FAILURE PROBABILITY FOR UNIFORM PROXIMITY ERROR PLUS GAUSSIAN ERROR

Result. Let an edge placement error be X = U + Z. The proximity part U is uniform on [−b, b], the part Z is Gaussian with mean zero and standard deviation s, and the two are independent, with b > 0 and s > 0. The probability that X exceeds a margin M on one side is

P(X > M) = (s/(2b)) [G((M − b)/s) − G((M + b)/s)], with G(u) = φ(u) − u Q(u).

If errors of both signs cause failure at the same margin M ≥ 0, the probability is twice this value.

Conventions. φ(u) = exp(−u²/2)/√(2π) is the standard normal density, and Q(u) = ∫ φ(t) dt from u to ∞ is its upper tail. The scaled quantities are m = M/s and β = b/s. In these,

P = [G(m − β) − G(m + β)]/(2β).

Problems 1 and 2 prove the result, problems 3 to 5 draw its consequences, and problem 6 applies it to line-end pullback in a logic cell library.

PROBLEM 1. The integrated Gaussian tail

Show that
(a) ∫ Q(t) dt from u to ∞ equals G(u) = φ(u) − u Q(u);
(b) G(−u) = G(u) + u;
(c) 0 < G(u) < φ(u)/u² for u > 0.

Solution.
(a) The definitions give φ′(u) = −u φ(u) and Q′(u) = −φ(u). Hence

G′(u) = −u φ(u) − Q(u) + u φ(u) = −Q(u).

For u > 0, replacing the factor u by the larger t under the integral gives

0 < u Q(u) < ∫ t φ(t) dt from u to ∞ = φ(u).

Since φ(u) → 0 as u → ∞, G(u) → 0 as well. Integrating G′ = −Q from u to ∞ therefore gives G(u) = ∫ Q(t) dt from u to ∞.

(b) φ is even, so Q(−u) = 1 − Q(u). Then G(−u) = φ(u) + u[1 − Q(u)] = G(u) + u.

(c) G is the integral of a positive function, so it is positive. Because φ(u) = ∫ t φ(t) dt from u to ∞, it can also be written as

G(u) = ∫ (t − u) φ(t) dt from u to ∞.

With t = u + v, the density is φ(u + v) = φ(u) exp(−uv − v²/2). Dropping the factor exp(−v²/2), which is below 1 for v > 0, raises the integral:

G(u) < φ(u) ∫ v exp(−uv) dv from 0 to ∞ = φ(u)/u².

PROBLEM 2. The failure probability

Show that P(X > M) has the form stated at the head of this entry, and that P(|X| > M) = 2P(X > M) for M ≥ 0.

Solution. Fix the proximity error at U = y. The total then exceeds M when Z > M − y, which has probability Q((M − y)/s). Independence leaves the distribution of Z unchanged by this condition. Averaging over the uniform density 1/(2b) gives

P(X > M) = (1/(2b)) ∫ Q((M − y)/s) dy from −b to b.

Substitute t = (M − y)/s, so that dy = −s dt. The limits y = −b and y = b become t = (M + b)/s and t = (M − b)/s. Reversing them removes the minus sign:

P(X > M) = (s/(2b)) ∫ Q(t) dt from (M − b)/s to (M + b)/s.

By problem 1(a) this integral is G((M − b)/s) − G((M + b)/s), which proves the result.

Both U and Z are symmetric about zero, so X is too, and P(X < −M) = P(X > M). For M ≥ 0 the two events are disjoint, and their probabilities add to 2P(X > M).

PROBLEM 3. Three limiting cases

Show that
(a) P = 1/2 at M = 0;
(b) P → Q(M/s) as b → 0 at fixed s;
(c) as s → 0 at fixed b, P → (b − M)/(2b) for 0 ≤ M ≤ b, and P → 0 for M > b.

Solution.
(a) At m = 0, problem 1(b) gives G(−β) − G(β) = β. Division by 2β leaves 1/2.

(b) The quotient [G(m − β) − G(m + β)]/(2β) is a central difference quotient of −G at m. It tends to −G′(m) = Q(m).

(c) For M < b, the first argument is negative, and problem 1(b) gives

s G((M − b)/s) = s G((b − M)/s) + (b − M).

As s → 0, the first term on the right vanishes, and so does s G((M + b)/s). What remains is (b − M)/(2b). At M = b the first term of the result is s G(0)/(2b) = s/(2b√(2π)), which tends to 0, in agreement with (b − M)/(2b). For M > b both arguments tend to +∞, so both terms vanish.

PROBLEM 4. Comparison with a root-sum-square Gaussian

A root-sum-square budget replaces X by a Gaussian of equal variance s² + b²/3. Its failure probability is R = Q(m/√(1 + β²/3)). Show that at fixed m, for β → 0,

P − R = −(β⁴/180)(m³ − 3m) φ(m) + O(β⁶).

To this leading order, the root-sum-square budget overstates the failure probability for m > √3 and understates it for 0 < m < √3.

Solution. With y = bv, problem 2 reads P = ½ ∫ Q(m − βv) dv from −1 to 1. Expand Q about m. The odd powers of v average to zero, v² averages to 1/3 and v⁴ to 1/5, so

P = Q(m) + (β²/6) Q″(m) + (β⁴/120) Q⁗(m) + O(β⁶).

The derivatives are Q″(m) = m φ(m) and Q⁗(m) = (m³ − 3m) φ(m).

For R, set τ = 1 + β²/3 and F(m, τ) = Q(m/√τ). Differentiation gives

∂F/∂τ = m φ(m/√τ)/(2τ^(3/2)) = ½ ∂²F/∂m².

Each derivative in τ thus equals half of two derivatives in m. The Taylor series about τ = 1, with step β²/3, is

R = Q(m) + (β²/6) Q″(m) + (β⁴/72) Q⁗(m) + O(β⁶).

The terms in β² agree because the variances agree. The fourth-order terms leave 1/120 − 1/72 = −1/180, which gives the stated difference. Its sign follows from m³ − 3m = m(m² − 3).

PROBLEM 5. The margin for a target failure probability

Let 0 < p < 1/2, and let q > 0 be the number with Q(q) = p. Show that
(a) exactly one positive margin M* gives P(X > M*) = p;
(b) M* < b + qs, where b + qs is the margin at which a feature with the largest proximity error, U = b, fails with probability p;
(c) the root-sum-square margin q√(s² + b²/3) exceeds b + qs when q > 3/β + √(9/β² + 3).

Solution.
(a) Differentiating the result with G′ = −Q gives

dP/dM = −(1/(2b)) [Q((M − b)/s) − Q((M + b)/s)].

Q is strictly decreasing, so the bracket is positive and P falls strictly with M. It starts from 1/2 at M = 0 and tends to 0 as M → ∞. Being continuous, it takes the value p at one positive margin.

(b) A feature with U = b fails with probability Q((M − b)/s), which equals p at M = b + qs. Every feature with U < b fails with a smaller probability, so the average P at this margin lies below p. Since P falls with M, the margin M* is smaller than b + qs.

(c) Divide both margins by s. The condition is q√(1 + β²/3) > β + q. Both sides are positive, and squaring gives q²β²/3 > β² + 2βq. Multiplication by 3/β² turns this into

q² − (6/β) q − 3 > 0.

For positive q this holds above the positive root 3/β + √(9/β² + 3).

PROBLEM 6. Line-end pullback over a logic cell library

A model cell library has metal line ends that must cover a via up to its outer edge. The following values are assumed:

• Pullback depends on the neighbouring layout. Over the placed line ends it is uniform between 11 nm and 19 nm.
• Each line is drawn 24 nm beyond the outer via edge.
• Overlay error has a standard deviation of 1.2 nm, and the remaining random edge error one of 0.9 nm. Both are Gaussian with mean zero, independent of each other and of the pullback.
• The design holds 10⁶ such line ends, and the target failure probability per line end is 10⁻⁹.

A failure is a line end that stops short of the outer via edge. Find the failure probability, the part of the pullback range that causes the failures, and the drawn extension that meets the target.

Solution.

Reduction to the result. Let X be the shortening of the line end relative to the via edge, beyond the mean pullback. Half the pullback range is b = 4 nm. The mean pullback is 15 nm, which leaves a margin M = 9 nm. The variances of the independent Gaussian parts add, so s = 1.50 nm. Failure means X > M, and the one-sided formula applies.

Failure probability. The two arguments are (M − b)/s = 3.33 and (M + b)/s = 8.67. The result gives

P = 2.10 × 10⁻⁵.

The mean number of failing line ends is the number of line ends times P, or 21.0. Means add whether or not the failures are independent, so an overlay error shared by many line ends does not change this number.

Problem 1(c) supplies a check by hand. Dropping the second, positive G and bounding the first gives P < φ(z)/(2βz²) with z = (M − b)/s, which is 2.60 × 10⁻⁵.

Two other estimates for the same margin are larger:

• line end with the largest pullback: Q((M − b)/s) = 4.29 × 10⁻⁴
• root-sum-square Gaussian: Q(M/√(s² + b²/3)) = 5.41 × 10⁻⁴

Here β = 2.67. The comparison uses the closed forms and not the small-β series of problem 4.

Origin of the failures. The quarter of the range with the largest pullback is b/2 < U < b. Restricting the integral of problem 2 to it changes the upper limit in t to (M − b/2)/s. Its share of all failures is

[G((M − b)/s) − G((M − b/2)/s)] / [G((M − b)/s) − G((M + b)/s)] = 99.7 %.

In this model, a layout correction aimed at that quarter of the line ends addresses this share of the failures.

Extension for the target. Solving P(X > M*) = p for the target p gives M* = 12.1 nm. Adding the mean pullback gives a drawn extension of 27.1 nm. The mean number of failing line ends then falls to 0.00100.

The target corresponds to q = 6.00, and the other two rules ask for more margin:

• largest pullback protected to the same probability: b + qs = 13.0 nm
• root-sum-square rule: q√(s² + b²/3) = 16.5 nm

The order of these two follows from problem 5(c), since q exceeds the threshold 3.19. The root-sum-square rule gives the bounded pullback a Gaussian tail, and at this target the tail costs more margin than full protection of the worst line end.

The plot below shows the failure probability against the drawn extension for the result and the two other rules, with the mean pullback fixed at 15 nm, b at 4 nm and s at 1.50 nm. The curves reach the target at extensions of 27.1 nm for the result, 28.0 nm for the largest pullback and 31.5 nm for the root-sum-square Gaussian. The last two curves cross near the drawn extension of 24 nm, and beyond the crossing the root-sum-square curve falls the most slowly.

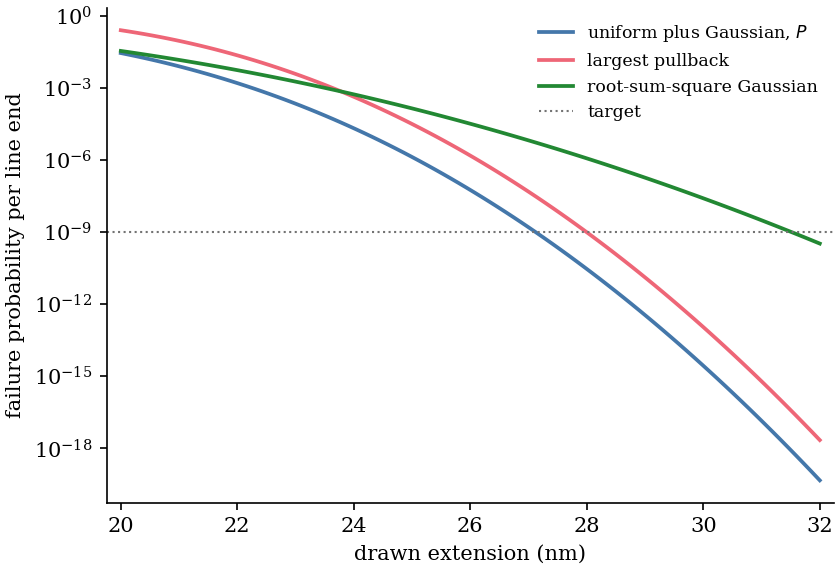

Value of a narrower spread. If layout correction halves b at the same mean pullback, the required margin becomes 10.3 nm. The drawn extension can shrink by 1.82 nm, which is less than the 2 nm removed from b. The same line ends now fill half the range, so their density 1/(2b) within it is twice as high. The prefactor s/(2b) doubles with it, and (M* − b)/s has to rise from 5.41 to 5.53 to hold the same target.